\section*{The removal time that maximises synergy}

A cycle of ion-assisted atomic layer etching consists of a modification step, in which a reactant binds to the surface, and a removal step of duration $t$, in which ions carry the modified layer away. The comments below derive the following statement. Let the etch per cycle be
\begin{equation}\label{eq:epc}
\mathrm{EPC}=G\left(1-e^{-t/\tau}\right)+rt+a ,
\end{equation}
where $G$ is the amplitude of the saturating part, $\tau$ the time constant of removal, $r$ the sputter rate and $a$ the spontaneous loss per modification step, all four positive and independent of $t$. Then the synergy is greatest at $t^*=\tau x^*$, where $x^*$ is the positive root of
\begin{equation}\label{eq:root}
e^{x}=1+x+c ,\qquad c=\frac{a}{r\tau} .
\end{equation}

\paragraph{1. On the premises.}
Thicknesses count as positive for material lost. A number of substrate atoms per unit area is turned into a thickness by dividing it by the number density $n$ of the solid. The coverage $\theta$ is the fraction of the surface that carries the modified layer. Four premises are made.
\begin{enumerate}
\item[(i)] Every modification step ends with $\theta=1$, whatever the coverage at its start. The complete layer holds $N_s$ substrate atoms per unit area, which corresponds to a thickness $G_0=N_s/n$.
\item[(ii)] The modification step has a fixed duration $t_m$. During it the reactant etches a thickness $a$ without help from ions, and $a$ does not depend on the coverage at the start of the step.
\item[(iii)] During the removal step, ions of fixed energy arrive at random positions with a constant flux $J$. No reactant is present, and the modified layer does not desorb by itself.
\item[(iv)] An ion that strikes the modified part removes on average $Y$ substrate atoms from the layer and bares an area in proportion. An ion that strikes the bare part sputters on average $Y_s$ atoms. The yields are constants with $Y>Y_s>0$.
\end{enumerate}
By (i) every removal step starts from the same state, and by (ii) every modification step costs the same thickness. All cycles are therefore alike, and it suffices to follow one.

\paragraph{2. On the exponential.}
At time $t$ into the removal step the modified layer holds $N_s\theta$ substrate atoms per unit area. Ions strike it at the rate $J\theta$ per unit area of the whole surface, and each takes away $Y$ atoms. Hence $N_s\,d\theta/dt=-YJ\theta$, and with $\theta(0)=1$,
\begin{equation}\label{eq:theta}
\theta(t)=e^{-t/\tau},\qquad \tau=\frac{N_s}{YJ} .
\end{equation}
The removal of the layer limits itself because a growing share of the ions lands on surface that has already been cleared.

\paragraph{3. On the term $rt$, although the surface starts covered.}
A bare surface recedes at the rate $r=Y_sJ/n$. During the removal step the bare fraction is $1-\theta$, so the depth $h$ removed by ions obeys
\begin{equation}\label{eq:rate}
\frac{dh}{dt}=\frac{YJ}{n}\,\theta+r(1-\theta)
=\frac{G_0}{\tau}\,e^{-t/\tau}+r\left(1-e^{-t/\tau}\right).
\end{equation}
Integration from $h(0)=0$ gives
\begin{equation}
h=G_0\left(1-e^{-t/\tau}\right)+rt-r\tau\left(1-e^{-t/\tau}\right).
\end{equation}
The last term is the sputtering that the modified layer has prevented. It has the same time dependence as the first term and can be merged with it. Adding the loss $a$ of the modification step then yields Eq.~\eqref{eq:epc}, with
\begin{equation}\label{eq:G}
G=G_0-r\tau=G_0\left(1-\frac{Y_s}{Y}\right),\qquad r\tau=G_0\,\frac{Y_s}{Y} .
\end{equation}
Thus $G$ is smaller than the thickness of the modified layer, and it is positive because $Y>Y_s$. Comments 4 to 12 use Eq.~\eqref{eq:epc} with positive constants and, where a coverage is named, Eq.~\eqref{eq:theta}.

\paragraph{4. On what synergy compares.}
Let $\alpha$ be the thickness lost per cycle when the modification step is run without the removal step, and $\beta$ the thickness lost when the removal step is run on unmodified material with the same flux, ion energy and duration. Synergy is defined as the fraction of the etch per cycle that these two separate processes do not account for:
\begin{equation}\label{eq:def}
S=\frac{\mathrm{EPC}-\alpha-\beta}{\mathrm{EPC}} .
\end{equation}
Premise (ii) gives $\alpha=a$, and Eq.~\eqref{eq:rate} with $\theta=0$ in its middle member gives $\beta=rt$. The etch per cycle therefore splits into a cooperative part $U$ and a loss $L$:
\begin{equation}\label{eq:UL}
S=\frac{U}{U+L},\qquad U=G\left(1-e^{-t/\tau}\right),\qquad L=a+rt .
\end{equation}
Both parts are positive for $t>0$, so $0<S<1$. At $t=0$ the cooperative part vanishes while $L=a$, and for $t\to\infty$ it stays below $G$ while $L$ grows without bound. The synergy tends to zero at both ends.

\paragraph{5. On the absence of $G$ from the condition.}
Put $x=t/\tau$. Then $L=r\tau(x+c)$, and dividing the numerator and denominator of $S$ by $U$ gives
\begin{equation}\label{eq:f}
S=\frac{1}{1+\rho f(x)},\qquad f(x)=\frac{x+c}{1-e^{-x}},\qquad \rho=\frac{r\tau}{G} .
\end{equation}
For any $\rho>0$ the synergy is a strictly decreasing function of $f$, so the maximum of $S$ is the minimum of $f$. The amplitude $G$ enters through $\rho$ and does not appear in $f$. At fixed $a$, $r$ and $\tau$ it changes the height of the peak and leaves its position unchanged. The position, in units of $\tau$, is set by $c$, the spontaneous loss divided by the thickness sputtered from bare material in one time constant.

\paragraph{6. On why the stationary point is the maximum.}
The quotient rule gives
\begin{equation}\label{eq:fprime}
f'(x)=\frac{1-e^{-x}-(x+c)e^{-x}}{\left(1-e^{-x}\right)^2}
=\frac{e^{-x}\,[g(x)-c]}{\left(1-e^{-x}\right)^2},
\end{equation}
where
\begin{equation}\label{eq:g}
g(x)=e^x-1-x .
\end{equation}
For $x>0$ the factor that multiplies $g(x)-c$ is positive, so $f'$ has the sign of $g(x)-c$, and $f'=0$ is Eq.~\eqref{eq:root}. Now $g(0)=0$, the slope $g'(x)=e^x-1$ is positive for $x>0$, and $g$ grows without bound. By the intermediate value theorem and this monotonicity, $g$ takes each value $c>0$ at a single positive point $x^*$. Below $x^*$ the function $f$ falls and $S$ rises; above it $f$ rises and $S$ falls. Hence $x^*$ is the global maximum of the synergy over all positive removal times.

\paragraph{7. On the meaning of the condition and the height of the peak.}
Let a dot denote $d/dt$, and let $\sigma$ be the cooperative share of the material being removed at the instant $t$:
\begin{equation}
\sigma=\frac{\dot U}{\dot U+\dot L}=\frac{(G/\tau)e^{-x}}{(G/\tau)e^{-x}+r}=\frac{1}{1+\rho e^{x}} .
\end{equation}
Differentiation of Eq.~\eqref{eq:UL} gives
\begin{equation}
\dot S=\frac{\dot U L-U\dot L}{(U+L)^2}=\frac{\dot U+\dot L}{U+L}\,(\sigma-S) .
\end{equation}
Prolonging the step improves the synergy as long as the instantaneous share $\sigma$ exceeds the accumulated share $S$. At the peak the two are equal, which by Eq.~\eqref{eq:f} means $f(x^*)=e^{x^*}$. Equation~\eqref{eq:root}, multiplied by $r\tau$, reads $r\tau e^{x^*}=r\tau+rt^*+a$. Therefore
\begin{equation}\label{eq:Smax}
S_{\max}=\frac{1}{1+\rho e^{x^*}}=\frac{G}{G+a+r(\tau+t^*)} .
\end{equation}

\paragraph{8. On the passage to the Lambert function.}
A Lambert function $W(z)$ is a solution $w$ of $we^w=z$. To bring Eq.~\eqref{eq:root} to this form, call its right side $-w$:
\begin{equation}
w=-(1+x+c),\qquad x=-(1+c)-w .
\end{equation}
The equation becomes $e^{-1-c}e^{-w}=-w$. Multiplication by $-e^{w}$ gives
\begin{equation}\label{eq:wew}
we^{w}=-e^{-1-c} .
\end{equation}
Each step can be reversed, so the real solutions of Eq.~\eqref{eq:wew} correspond one to one to the real solutions of Eq.~\eqref{eq:root}.

\paragraph{9. On the choice of branch.}
The derivative of $we^w$ is $(1+w)e^w$. As $w$ runs from $-\infty$ to $-1$, the function falls from $0$ to $-1/e$; as $w$ runs on to $0$, it rises back to $0$. A value $z$ with $-1/e<z<0$ is thus taken twice. By convention the solution with $w<-1$ is the lower branch $W_{-1}(z)$, and the solution with $-1<w<0$ is the principal branch $W_0(z)$. For $c>0$ the right side of Eq.~\eqref{eq:wew} lies in this interval, so both branches are real and a criterion is needed.

Equation~\eqref{eq:root} supplies it in the form $e^x=-w$: a positive time requires $w<-1$. The principal branch gives $e^x<1$, a negative time, and is discarded. The result is
\begin{equation}\label{eq:result}
x^*=\frac{t^*}{\tau}=-(1+c)-W_{-1}\!\left(-e^{-1-c}\right),\qquad c=\frac{a}{r\tau} .
\end{equation}

\paragraph{10. On the need for both losses.}
If $a=0$, then $c=0$, and Eq.~\eqref{eq:fprime} makes $f'$ positive for every $x>0$. The synergy falls from the start. Since $x/(1-e^{-x})\to1$ as $x\to0$, its least upper bound is $1/(1+\rho)$, approached as the etch per cycle goes to zero. If instead $r=0$ and $a>0$, the loss is constant while $U$ increases, and the synergy rises towards $G/(G+a)$ without reaching it. A peak at a finite, nonzero time needs both losses: the fixed loss $a$ penalises short steps, and the growing loss $rt$ penalises long ones.

\paragraph{11. On bounds and limits.}
Equation~\eqref{eq:root} can be written as $x=\ln(1+c+x)$. The right side maps the half-line $x\ge0$ into itself with a slope of at most $1/(1+c)$, which is less than 1. By the contraction mapping theorem the iteration
\begin{equation}\label{eq:iter}
x_{k+1}=\ln(1+c+x_k),\qquad x_0=0,
\end{equation}
converges to $x^*$, and each pass divides the error by at least $1+c$.

The exponential series gives $g(x)>x^2/2$ for $x>0$, so $0<x^*<\sqrt{2c}$. Inserting these limits into $x^*=\ln(1+c+x^*)$ yields
\begin{equation}\label{eq:bounds}
\ln(1+c)<x^*<\ln\!\left(1+c+\sqrt{2c}\right).
\end{equation}
The bounds differ by $\ln[1+\sqrt{2c}/(1+c)]$, which vanishes as $c\to\infty$. In that limit $x^*-\ln c\to0$, so the best time grows with the logarithm of the spontaneous loss.

For small $c$ put $s=\sqrt{2c}$. The condition $g(x)=s^2/2$ reads $s=x\sqrt{1+x/3+x^2/12+\cdots}$, which is analytic with unit slope at $x=0$ and so has a power series as its inverse. Insert $x=s+b_2s^2+b_3s^3+\cdots$ into $x^2/2+x^3/6+x^4/24+\cdots=s^2/2$. The terms in $s^3$ require $b_2+1/6=0$, and those in $s^4$ require $b_3+b_2^2/2+b_2/2+1/24=0$. Hence
\begin{equation}
x^*=s-\frac{s^2}{6}+\frac{s^3}{36}+O(s^4),
\end{equation}
and the leading term is $t^*=\sqrt{2a\tau/r}$.

\paragraph{12. On what remains of the layer at the peak.}
By Eqs.~\eqref{eq:theta} and \eqref{eq:root}, the coverage left at the best time is
\begin{equation}\label{eq:left}
\theta^*=e^{-x^*}=\frac{1}{1+x^*+c} .
\end{equation}
It tends to 1 as $c\to0$, so greatest synergy and complete removal are different demands. Suppose that the residual coverage must not exceed a value $\theta_c$ between 0 and 1. The step must then last at least $t_c=\tau\ln(1/\theta_c)$. Because $g$ is increasing, the peak meets this demand when
\begin{equation}\label{eq:clear}
c\ge g\!\left(\ln\frac{1}{\theta_c}\right)=\frac{1}{\theta_c}-1+\ln\theta_c .
\end{equation}
For smaller $c$ the synergy falls throughout the allowed range $t\ge t_c$, and the best allowed time is $t_c$ itself.

\paragraph{13. On ion flux and temperature.}
According to Eq.~\eqref{eq:G}, neither $r\tau$ nor $G$ contains the flux. The same then holds for $c$, $\rho$, $x^*$ and $S_{\max}$. What the optimum fixes is the ion dose per cycle,
\begin{equation}\label{eq:dose}
Jt^*=\frac{N_s}{Y}\,x^* ,
\end{equation}
and doubling the flux halves the best time at unchanged synergy.

To follow a change of $a$, differentiate $g(x^*)=c$ and then $1/S_{\max}=1+\rho e^{x^*}$, with $dc/da=1/(r\tau)$:
\begin{equation}\label{eq:sens}
\frac{dx^*}{dc}=\frac{1}{e^{x^*}-1}=\frac{1}{x^*+c},\qquad
\frac{dS_{\max}}{da}=-\frac{S_{\max}^2}{G(1-\theta^*)} .
\end{equation}
Temperature is brought in by a fifth premise: (v) the spontaneous etch follows an Arrhenius law with activation energy $E_a>0$ and rate $v_0$ at a reference temperature $T_0$,
\begin{equation}\label{eq:arr}
a(T)=v_0t_m\exp\!\left[-\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\end{equation}
while $n$, $N_s$, $Y$, $Y_s$ and $J$ do not depend on the temperature $T$. Here $k_B$ is the Boltzmann constant. Then $da/dT=aE_a/(k_BT^2)$, and the chain rule gives
\begin{equation}\label{eq:dT}
\frac{dt^*}{dT}=\frac{\tau c}{x^*+c}\,\frac{E_a}{k_BT^2},\qquad
\frac{dS_{\max}}{dT}=-\frac{aS_{\max}^2}{G(1-\theta^*)}\,\frac{E_a}{k_BT^2} .
\end{equation}
Under these premises, heating moves the peak to longer times and lowers it.

\paragraph{14. On the width of the peak.}
Let a synergy of at least $S_0$ be required, with $0<S_0<1$. By Eq.~\eqref{eq:f} this is the condition
\begin{equation}\label{eq:K}
f(x)\le K,\qquad K=\frac{1-S_0}{\rho S_0} .
\end{equation}
The least value of $f$ is $e^{x^*}$, so the requirement can be met when $x^*\le\ln K$ and not otherwise. Since $x^*$ is positive and $g$ increasing, this is equivalent to $K>1$ together with
\begin{equation}\label{eq:amax}
a\le a_{\max}=r\tau\,(K-1-\ln K).
\end{equation}
For $a<a_{\max}$ the equation $f(x)=K$ has one root on each side of $x^*$, because $f$ is monotonic on each side and diverges at both ends. Write it as $x+c=K(1-e^{-x})$ and set $u=x+c-K$. Then $u=-Ke^{-x}$, or $ue^u=-Ke^{c-K}$. Both real branches now give positive times, the lower branch the shorter one:
\begin{equation}\label{eq:window}
\frac{t_-}{\tau}=K-c+W_{-1}\!\left(-Ke^{c-K}\right),\qquad
\frac{t_+}{\tau}=K-c+W_0\!\left(-Ke^{c-K}\right).
\end{equation}
At $a=a_{\max}$ the argument equals $-1/e$, and the window $t_-\le t\le t_+$ shrinks to the point $t^*$. By Eq.~\eqref{eq:arr} this happens at the temperature $T_{\max}$ given by
\begin{equation}\label{eq:Tmax}
\frac{1}{T_{\max}}=\frac{1}{T_0}-\frac{k_B}{E_a}\ln\frac{a_{\max}}{v_0t_m} ,
\end{equation}
provided that the right side is positive.

\paragraph{15. A numerical illustration.}
Take a model of a germanium surface that is chlorinated for $t_m=2$~s and then bombarded with argon ions at a flux $J=10$~nm$^{-2}$\,s$^{-1}$, at a temperature $T=400$~K. The assumed parameters of the solid and its chlorinated layer are $n=45$~nm$^{-3}$ and $N_s=9$~nm$^{-2}$, and the assumed yields are $Y=0.5$ and $Y_s=0.01$. For the spontaneous etch by chlorine, assume $v_0=0.01$~\AA/s at $T_0=350$~K and $E_a=0.5$~eV. The results belong to this model and are not properties of germanium.

The layer has $G_0=2$~\AA{} and $\tau=1.80$~s, and the sputter rate is $r=0.0222$~\AA/s. Equation~\eqref{eq:G} gives $r\tau=0.0400$~\AA{} and $G=1.96$~\AA, so that $\rho=0.0204$. Equation~\eqref{eq:arr} gives $a=0.159$~\AA, whence $c=3.971$. The lower branch has the value $W_{-1}(-e^{-1-c})=-6.903$, and Eqs.~\eqref{eq:result} and \eqref{eq:Smax} give
\begin{equation}
x^*=1.932,\qquad t^*=3.48\ \mathrm{s},\qquad S_{\max}=0.877 .
\end{equation}
The principal branch would give the negative root $x=-4.964$. The first three iterates of Eq.~\eqref{eq:iter} are 1.604, 1.883 and 1.925, and the upper bound in Eq.~\eqref{eq:bounds} is 2.053. The best dose, Eq.~\eqref{eq:dose}, is 34.8 ions per nm$^2$.

Now require a synergy of at least $S_0=0.8$ and a residual coverage of at most $\theta_c=0.01$. Equation~\eqref{eq:K} gives $K=12.25$. The table lists the edges of the window from Eq.~\eqref{eq:window}, the peak and the clearing time, with the synergy evaluated from its definition, Eq.~\eqref{eq:def}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Removal time & $t$ (s) & $\theta$ & EPC (\AA) & $S$\\
\hline
Lower edge $t_-$ & 0.805 & 0.6393 & 0.884 & 0.800\\
Peak $t^*$ & 3.48 & 0.1449 & 1.91 & 0.877\\
Clearing time $t_c$ & 8.29 & 0.0100 & 2.28 & 0.850\\
Upper edge $t_+$ & 14.9 & 0.0003 & 2.45 & 0.800\\
\hline
\end{tabular}
\end{center}

At the peak, 14.5 per cent of the surface is still chlorinated. Equation~\eqref{eq:clear} would need $c\ge94.4$, which the model does not reach, so the best time that meets the clearing demand is $t_c$. It lies inside the window and costs 0.027 in synergy. By Eq.~\eqref{eq:dT}, heating lengthens $t^*$ at the rate of 0.0439 s per kelvin and lowers $S_{\max}$ at the rate of 0.0026 per kelvin. The spontaneous loss reaches $a_{\max}=0.350$~\AA{} at $T_{\max}=423$~K, and above this temperature no removal time gives the model a synergy of 0.8.

The synergy $S$ of Eq.~\eqref{eq:UL} is plotted against the removal time, on a logarithmic axis, for 350~K, 400~K and $T_{\max}$, with $G$, $\tau$ and $r$ held at the values above. At 400~K the curve lies above $S_0$ from $t_-=0.805$~s to $t_+=14.9$~s, a window that contains both the peak $t^*$ and the clearing time $t_c$. Heating lowers the peak, moves it to longer times and narrows the window, until at $T_{\max}$ the curve only touches the line $S=S_0$.

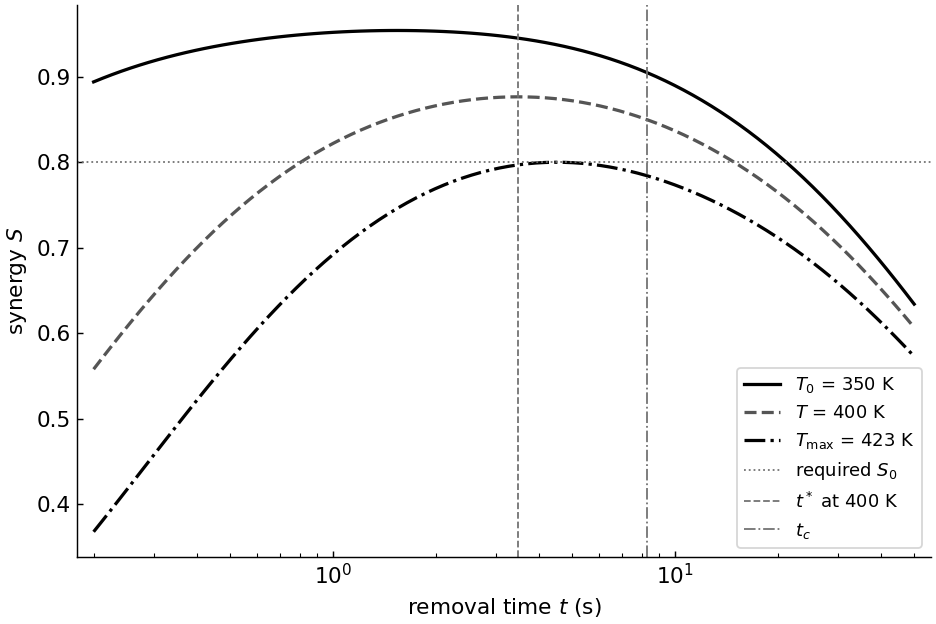

